# Scaling of inverse-power fluids

## 1. Model, conventions, claim

Take $N$ identical classical particles of mass $m$ in a cube of side $L$ and volume $V=L^3$, centred on the origin. The walls are hard and reflect the particle centres specularly. The number density is $\rho=N/V$, Boltzmann's constant is $k$, and $\beta=1/kT$. The potential energy is pairwise additive, with no cutoff:

$$U=\sum_{i<j}u(r_{ij}),\qquad u(r)=\varepsilon\left(\frac{\sigma}{r}\right)^n=\frac{C}{r^n},\qquad C=\varepsilon\sigma^n>0 .\tag{1}$$

The energy of one particle with a uniform medium beyond a distance $a$ is

$$4\pi\rho\int_a^\infty u(r)\,r^2\,dr=\frac{4\pi\rho\,C\,a^{3-n}}{n-3}$$

for $n>3$, and the integral diverges for $n\le3$. We take $n>3$. Bulk quantities refer to the limit $N\to\infty$ at fixed $\rho$, whose existence is a premise.

The virial of a configuration is defined as

$$W=-\frac13\sum_i\mathbf r_i\cdot\nabla_iU .\tag{2}$$

An excess quantity is the value for the system minus that for the ideal gas at the same $N$, $V$, $T$. Angle brackets denote equilibrium averages: over the canonical ensemble in route A, over time in route B.

The units of length, velocity and time are built from the state:

$$\ell=\rho^{-1/3},\qquad v_0=\sqrt{kT/m},\qquad t_0=\frac{\ell}{v_0}=\rho^{-1/3}\sqrt{\frac{m}{kT}} .\tag{3}$$

Reduced positions, velocities and time are $\mathbf q_i=\mathbf r_i/\ell$, $\mathbf w_i=\mathbf v_i/v_0$ and $\tau=t/t_0$. The scaling variable is

$$x=\rho\sigma^3\left(\frac{\varepsilon}{kT}\right)^{3/n}=\rho\left(\frac{C}{kT}\right)^{3/n}.\tag{4}$$

**Claim.** At fixed $n$:

1. $W=(n/3)U$ in every configuration, and $pV=NkT+(n/3)\langle U\rangle$.
2. The reduced excess properties $F_{\rm ex}/NkT$, $\langle U\rangle/NkT$, $S_{\rm ex}/Nk$ and $p/\rho kT-1$, and the structure in units of $\ell$, depend on $x$ alone.
3. The equilibrium dynamics in the units (3) depends on $x$ alone.
4. If liquid and solid coexist, then along the melting line $T_m\propto\rho^{n/3}$, with $\rho$ the density of either phase, and $p_m\propto T_m^{1+3/n}$.

## 2. Route A: rescaling the canonical ensemble

### A1. One coupling constant

Substitute $\mathbf r_i=\ell\,\mathbf q_i$. The $\mathbf q_i$ range over a cube of side $N^{1/3}$, whatever the density. The energy becomes

$$U=C\rho^{n/3}\,\Phi(\mathbf q^N),\qquad \Phi=\sum_{i<j}q_{ij}^{-n}.\tag{5}$$

By (4), $\beta C\rho^{n/3}=x^{n/3}$, so $\beta U=x^{n/3}\Phi$. The function $\Phi$ contains neither $\rho$ nor $T$.

### A2. Free energy and structure

Let $\Lambda=h/\sqrt{2\pi mkT}$ be the thermal wavelength. The momentum integrals give

$$Z=\frac{1}{N!\,\Lambda^{3N}}\int d\mathbf r^N e^{-\beta U}=\frac{V^N}{N!\,\Lambda^{3N}}\,Q .$$

The prefactor of $Q$ is the ideal-gas partition function. Since $d\mathbf r^N=\rho^{-N}d\mathbf q^N$ and $\rho V=N$,

$$Q=N^{-N}\int d\mathbf q^N\exp\left[-x^{n/3}\Phi(\mathbf q^N)\right].\tag{6}$$

Integrand and domain are fixed by $N$ and $x$. With $F_{\rm ex}=-kT\ln Q$, the bulk limit gives

$$\frac{F_{\rm ex}}{NkT}=f(x),\qquad f=-\lim_{N\to\infty}\frac{\ln Q}{N}.\tag{7}$$

The probability density of the reduced positions is $e^{-x^{n/3}\Phi}/(N^NQ)$. Every distribution function obtained from it inherits the dependence on $x$. For the pair distribution function,

$$g(r;\rho,T)=\tilde g(\rho^{1/3}r;\,x).\tag{8}$$

### A3. Derivatives

From (4),

$$\rho\left(\frac{\partial x}{\partial\rho}\right)_T=x,\qquad T\left(\frac{\partial x}{\partial T}\right)_\rho=-\frac3n\,x .$$

A prime denotes $d/dx$. Where $f$ is differentiable, the pressure and the mean potential energy are

$$\frac{p}{\rho kT}-1=\rho\left(\frac{\partial f}{\partial\rho}\right)_T=xf',\tag{9}$$

$$\varphi\equiv\frac{\langle U\rangle}{NkT}=-T\left(\frac{\partial f}{\partial T}\right)_\rho=\frac3n\,xf'.\tag{10}$$

The kinetic energy is that of the ideal gas, so $\langle U\rangle$ is the excess energy. Then $TS_{\rm ex}=\langle U\rangle-F_{\rm ex}$ and $C_V^{\rm ex}=(\partial\langle U\rangle/\partial T)_V$ give

$$\frac{S_{\rm ex}}{Nk}=\frac3n\,xf'-f,\qquad \frac{C_V^{\rm ex}}{Nk}=\varphi-\frac3n\,x\varphi' .\tag{11}$$

Equations (7) to (11) are claim 2.

### A4. Virial and equation of state

Change the volume at fixed $\mathbf q^N$. Each $\mathbf r_i$ varies as $V^{1/3}$, so the chain rule and (2) give

$$-V\left(\frac{\partial U}{\partial V}\right)_{\mathbf q}=-\frac13\sum_i\mathbf r_i\cdot\nabla_iU=W .$$

By (5), $U\propto V^{-n/3}$ at fixed $\mathbf q^N$, so the left side equals $(n/3)U$. Hence $W=(n/3)U$, before any average is taken.

Eliminating $xf'$ between (9) and (10) gives

$$pV=NkT+\frac n3\langle U\rangle .\tag{12}$$

This is claim 1.

### A5. Time correlations

A phase-space function evolves as $B(t)=e^{t\mathcal L}B$, with the Liouville operator

$$\mathcal L=\sum_i\left[\mathbf v_i\cdot\frac{\partial}{\partial\mathbf r_i}-\frac1m\,\nabla_iU\cdot\frac{\partial}{\partial\mathbf v_i}\right].$$

In reduced variables the first term carries the factor $v_0/\ell=1/t_0$. The second carries $kT\,x^{n/3}/(m\ell v_0)=x^{n/3}/t_0$. Therefore $t\mathcal L=\tau\tilde{\mathcal L}$, with

$$\tilde{\mathcal L}=\sum_i\left[\mathbf w_i\cdot\frac{\partial}{\partial\mathbf q_i}-x^{n/3}\,\frac{\partial\Phi}{\partial\mathbf q_i}\cdot\frac{\partial}{\partial\mathbf w_i}\right].\tag{13}$$

Specular reflection adds no parameter. The canonical weight is proportional to $\exp(-\tfrac12\sum_iw_i^2-x^{n/3}\Phi)$. Both the propagator and the weight are fixed by $x$, so every correlation function of reduced variables is a function of $\tau$ and $x$. This is claim 3.

For self-diffusion use the Green–Kubo formula, with the bulk limit taken first and the time integral supposed convergent:

$$D=\frac13\int_0^\infty\langle\mathbf v_1(0)\cdot\mathbf v_1(t)\rangle\,dt=\frac{v_0^2t_0}{3}\int_0^\infty\langle\mathbf w_1(0)\cdot\mathbf w_1(\tau)\rangle\,d\tau .$$

Since $v_0^2t_0=\ell v_0$,

$$D=\rho^{-1/3}\sqrt{\frac{kT}{m}}\;\tilde D(x).\tag{14}$$

### A6. Melting

Let $f_l$ and $f_s$ be the liquid and solid branches of $f$. Define a reduced pressure

$$P\equiv\frac{p\sigma^3}{kT}\left(\frac{\varepsilon}{kT}\right)^{3/n}=x\,\frac{p}{\rho kT}.\tag{15}$$

By (9), $P=x(1+xf')$. The chemical potential follows from $N\mu=F+pV$, with the ideal part $F_{\rm id}/NkT=\ln(\rho\Lambda^3)-1$:

$$\frac{\mu}{kT}=\ln x+f+xf'+\ln\left[\frac{\Lambda^3}{\sigma^3}\left(\frac{kT}{\varepsilon}\right)^{3/n}\right].$$

The last term is common to two phases at one temperature. Equality of $p$ and of $\mu$ therefore reads

$$x_l\left[1+x_lf_l'(x_l)\right]=x_s\left[1+x_sf_s'(x_s)\right],$$

$$\ln x_l+f_l(x_l)+x_lf_l'(x_l)=\ln x_s+f_s(x_s)+x_sf_s'(x_s).$$

These two equations do not contain $T$. A pair $(x_l,x_s)$ that solves them at one temperature solves them at every temperature, with the same common value $P_m$ of $P$. Inverting (4) and (15),

$$kT_m=\varepsilon\left(\frac{\rho_l\sigma^3}{x_l}\right)^{n/3}=\varepsilon\left(\frac{\rho_s\sigma^3}{x_s}\right)^{n/3},\qquad p_m=P_m\,\frac{\varepsilon}{\sigma^3}\left(\frac{kT_m}{\varepsilon}\right)^{1+3/n}.\tag{16}$$

This is claim 4.

## 3. Route B: mechanical similarity and thermodynamics

This route starts again from (1) to (4) and uses no partition function. Temperature enters through the time-averaged kinetic energy, $\langle K\rangle=\tfrac32NkT$.

### B1. Euler's theorem

The energy (1) is homogeneous of degree $-n$:

$$U(\lambda\mathbf r^N)=\lambda^{-n}U(\mathbf r^N),\qquad\lambda>0 .$$

Differentiate with respect to $\lambda$ and set $\lambda=1$:

$$\sum_i\mathbf r_i\cdot\nabla_iU=-nU,\qquad\text{so}\qquad W=\frac n3\,U\tag{17}$$

in every configuration.

### B2. Clausius's virial theorem

Let $G=\sum_im\,\mathbf r_i\cdot\mathbf v_i$. The positions are bounded by the box. The velocities are bounded because $U\ge0$ and the total energy $K+U$ is conserved. So $G$ is bounded, and the long-time average of $dG/dt$ vanishes.

Newton's equations give

$$\frac{dG}{dt}=\sum_imv_i^2+3W+\sum_i\mathbf r_i\cdot\mathbf F_i^{\rm wall}.$$

The first sum is twice the kinetic energy. Each wall impulse points along the inward normal of a face at distance $L/2$ from the origin. Define $p$ as the mean normal force per unit wall area. The six faces have total area $6L^2$, so the wall term averages to $-(L/2)\,6L^2p=-3pV$. Thus

$$0=2\langle K\rangle+3\langle W\rangle-3pV .$$

Insert $\langle K\rangle=\tfrac32NkT$ and (17):

$$pV=NkT+\frac n3\langle U\rangle .\tag{18}$$

Equations (17) and (18) are claim 1.

### B3. Similar trajectories

Let $\mathbf r_i^{(1)}(t)$ be a trajectory of system 1, with parameters $m_1$, $C_1$, $L_1$. For system 2, with the same $N$ and $n$ and with parameters $m_2$, $C_2$, $L_2=\lambda L_1$, try

$$\mathbf r_i^{(2)}(t)=\lambda\,\mathbf r_i^{(1)}(t/\theta).$$

Mass times acceleration is multiplied by $(m_2/m_1)\lambda/\theta^2$. The forces are homogeneous of degree $-(n+1)$ and are multiplied by $(C_2/C_1)\lambda^{-n-1}$. Wall collisions map onto wall collisions. The trial motion therefore solves Newton's equations if

$$\theta^2=\frac{m_2}{m_1}\,\frac{C_1}{C_2}\,\lambda^{n+2}.\tag{19}$$

Velocities are multiplied by $\lambda/\theta$. At corresponding instants,

$$\frac{K_2}{K_1}=\frac{m_2}{m_1}\frac{\lambda^2}{\theta^2}=\frac{C_2}{C_1}\,\lambda^{-n}=\frac{U_2}{U_1}.\tag{20}$$

Averaging over time,

$$\frac{kT_2}{C_2}=\lambda^{-n}\,\frac{kT_1}{C_1},\qquad\rho_2=\lambda^{-3}\rho_1 .$$

Put these in (4): the factors $\lambda^{-3}$ and $\lambda^{3}$ cancel, and $x_2=x_1$.

Conversely, take two states with equal $x$ and choose $\lambda=(\rho_1/\rho_2)^{1/3}$. The map then carries a trajectory of the first state into one with the density and temperature of the second. Suppose that $N$, $V$ and $T$ fix the long-time averages of a given system. The image trajectory then represents the second state, and any average unchanged by the map is a function of $x$ alone.

### B4. Reduced dynamics

The length unit in (3) is multiplied by $\lambda$. By (20), the time unit is multiplied by

$$\lambda\sqrt{\frac{m_2}{m_1}\,\frac{T_1}{T_2}}=\lambda\,\frac{\theta}{\lambda}=\theta .$$

These are the factors by which the trajectory itself is stretched. The two motions are therefore the same curve $\mathbf q_i(\tau)$. This is claim 3, and equal-time averages over that curve give the scaling of the structure.

Define $D$ by Einstein's relation, $D=\lim_{t\to\infty}\langle|\Delta\mathbf r_1(t)|^2\rangle/6t$, with the bulk limit taken first and the long-time limit supposed to exist. Then $D_2/D_1=\lambda^2/\theta$. The combination $Dt_0/\ell^2$ is unchanged by the map and is a function of $x$, in agreement with (14).

### B5. Excess properties

By (20), $\langle U\rangle/\langle K\rangle$ is unchanged by the map. With (18),

$$\frac{\langle U\rangle}{NkT}=\varphi(x),\qquad\frac{p}{\rho kT}=1+\frac n3\,\varphi(x).\tag{21}$$

Thermodynamics gives $(\partial F_{\rm ex}/\partial\rho)_T=N(p-\rho kT)/\rho^2$. Integrate along an isotherm from $\rho=0$, where $F_{\rm ex}$ is taken to vanish. On an isotherm $d\rho/\rho=dx/x$, so

$$\frac{F_{\rm ex}}{NkT}=\frac n3\int_0^x\frac{\varphi(y)}{y}\,dy\equiv f(x).\tag{22}$$

It follows that $S_{\rm ex}/Nk=\varphi-f$ is a function of $x$ as well. This is claim 2. Differentiating (22) returns $\varphi=(3/n)xf'$, in agreement with (10).

### B6. Melting from the Clapeyron equation

Let $\Delta$ denote liquid minus solid, for $N$ particles of each phase at the coexistence values $p_m$ and $T_m$. Suppose $\Delta V\ne0$. Apply (18) to each phase and subtract. The terms $NkT_m$ cancel:

$$p_m\Delta V=\frac n3\,\Delta\langle U\rangle .$$

The kinetic energies are equal, so the enthalpy of melting is

$$\Delta H=\Delta\langle U\rangle+p_m\Delta V=\left(1+\frac3n\right)p_m\Delta V .\tag{23}$$

In the Clapeyron equation $\Delta V$ drops out:

$$\frac{dp_m}{dT_m}=\frac{\Delta H}{T_m\Delta V}=\left(1+\frac3n\right)\frac{p_m}{T_m}.$$

Integration gives

$$p_m\propto T_m^{1+3/n}.\tag{24}$$

For the densities, multiply the second of equations (21) by $x$ and use (4):

$$\frac{p\sigma^3}{kT}\left(\frac{\varepsilon}{kT}\right)^{3/n}=x\left[1+\frac n3\,\varphi(x)\right].$$

By (24), the left side is constant along the melting line. Suppose that $(\partial p/\partial\rho)_T>0$ within each phase. The right side then increases strictly with $x$ on each branch, so $x_l$ and $x_s$ are separately constant. By (4), $T_m\propto\rho_l^{n/3}$ and $T_m\propto\rho_s^{n/3}$. This is claim 4.

## 4. What each route assumes

**Both routes**

- The particles are classical and identical, and their energy is (1), with a single exponent, no cutoff and no further term.
- The walls bring in no length other than $L$.
- The bulk limit exists, with $n>3$.
- For claim 4, a liquid and a solid under hydrostatic pressure coexist. Neither route proves that they do, and neither evaluates $x_l$, $x_s$ or $P_m$.

The form of the pair potential is forced by claim 1. If $W=(n/3)U$ holds in every configuration of two particles, then $r\,du/dr=-nu$, whose solution is $u=Cr^{-n}$.

**Route A**

- Equilibrium is the canonical distribution, with $F=-kT\ln Z$. Temperature is the parameter of that distribution, and pressure is $-(\partial F/\partial V)_T$.
- The function $f$ is differentiable within each phase, twice for the heat capacity.
- Time correlations are canonical averages over initial conditions followed by Newtonian motion. No ergodic premise enters.
- Coexistence means equal $T$, $p$ and $\mu$. The coexisting densities come first, and $p_m$ follows from them.

Equations (6) and (13) hold at finite $N$. The bulk limit serves to remove the dependence on $N$, to define $D$ and to define the two branches of $f$.

**Route B**

- Long-time averages exist, represent equilibrium and are fixed by $N$, $V$ and $T$. This is the ergodic premise, which takes the place of the canonical distribution.
- The kinetic temperature $2\langle K\rangle/3Nk$ is the thermodynamic temperature, and the mean wall force per area is the thermodynamic pressure.
- The first and second laws hold, in the forms used for (22) and for the Clapeyron equation. The excess free energy vanishes as $\rho\to0$.
- Melting changes the volume, and $(\partial p/\partial\rho)_T>0$ in each phase. The melting pressure comes first, and the densities follow from it.

Equations (17), (19) and (20) hold for single configurations or trajectories and need no equilibrium premise.

## 5. Consequences

### Entropy of melting

From (15), $p_mV/NkT_m=P_m/x$ in each phase. With $\Delta S=\Delta H/T_m$ and (23),

$$\frac{\Delta S}{Nk}=\left(1+\frac3n\right)P_m\left(\frac1{x_l}-\frac1{x_s}\right),\qquad\frac{\Delta V}{V_s}=\frac{x_s}{x_l}-1 .\tag{25}$$

Both quantities are constant along the melting line.

### Dilute limit

To first order in density, $p/\rho kT-1=B_2\rho$; to zeroth order, $g=e^{-\beta u}$. The second virial coefficient is

$$B_2=2\pi\int_0^\infty\left(1-e^{-\beta u}\right)r^2\,dr .$$

Integrate by parts. The boundary term at large $r$ varies as $r^{3-n}$ and vanishes for $n>3$. With $y=\beta u$ and $r^3=\sigma^3(\beta\varepsilon/y)^{3/n}$,

$$B_2\rho=\frac{2\pi}{3}\,x\int_0^\infty y^{-3/n}e^{-y}\,dy=b_2x,\qquad b_2=\frac{2\pi}{3}\,\Gamma\!\left(1-\frac3n\right).\tag{26}$$

The same substitution, with $r^2dr=-r^3\,dy/(ny)$, gives the energy to first order in density:

$$\varphi=2\pi\rho\int_0^\infty\beta u\,e^{-\beta u}\,r^2\,dr=\frac{2\pi}{n}\,\Gamma\!\left(1-\frac3n\right)x .$$

Both are functions of $x$, and $B_2\rho=(n/3)\varphi$, as (12) requires.

### A soft-core model of a liquid metal

Take atoms of mass 23 amu with the energy (1) and an assumed exponent $n=$ 4, 5 or 6. Assume that the liquid freezes at $T_0=$ 400 K when its density is $\rho_0=$ 25 nm$^{-3}$. For each $n$ this fixes $C=kT_0(x_l/\rho_0)^{n/3}$. The numbers below belong to this model.

At the reference state the time unit is $t_0=$ 0.899 ps. Call the pressure there $p_0$ and the diffusion coefficient $D_0$. Follow the freezing line to the liquid density $\rho_l=b\rho_0$. Since $x=x_l$ throughout, (16), (14) and (3) give

$$T_m=T_0\,b^{n/3},\qquad\frac{p_m}{p_0}=b^{1+n/3},\qquad\frac{D}{D_0}=b^{(n-2)/6},\qquad t_0\propto b^{-(n+2)/6}.$$

The constants $x_l$, $P_m$ and $\tilde D(x_l)$ cancel from the ratios. The table lists the dilute-limit coefficient $b_2$ of (26) and the freezing state at $b=$ 1.5.

| $n$ | $b_2$ | Exponent $1+3/n$ | $T_m$ (K) | $p_m/p_0$ | $D/D_0$ | $t_0$ (ps) |
|---|---|---|---|---|---|---|
| 4 | 7.59 | 1.75 | 687 | 2.58 | 1.14 | 0.600 |
| 5 | 4.65 | 1.60 | 786 | 2.95 | 1.22 | 0.560 |
| 6 | 3.71 | 1.50 | 900 | 3.38 | 1.31 | 0.524 |

Along the freezing line $\ell$ falls as $b^{-1/3}$ while $v_0$ rises as $b^{n/6}$. For these exponents the product $\ell v_0$ rises, so $D$ increases with compression, while the reduced structure and the excess entropy per particle stay fixed.

The plot below follows the freezing line, $x=x_l$, for $n=$ 6 and shows $p_m$, $T_m$, $D$ and $t_0$ against $b$, each divided by its value at the reference state. On logarithmic axes they are straight lines, with slopes $1+n/3$, $n/3$, $(n-2)/6$ and $-(n+2)/6$ respectively. The pressure and the temperature rise steeply with compression, while $D$ grows only slowly and the time unit shortens.

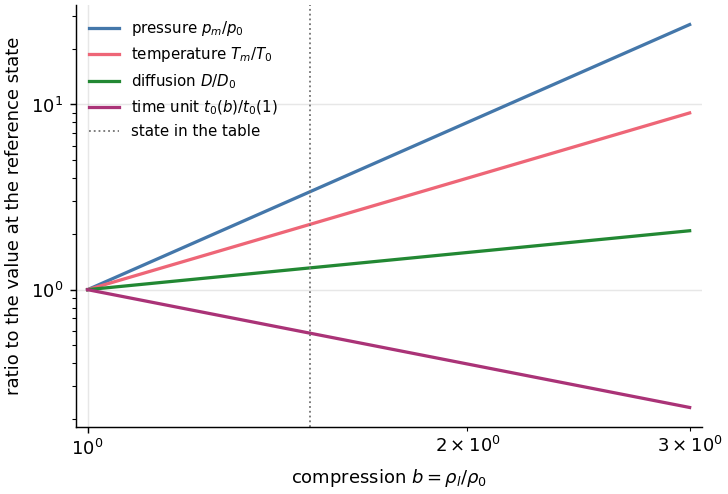

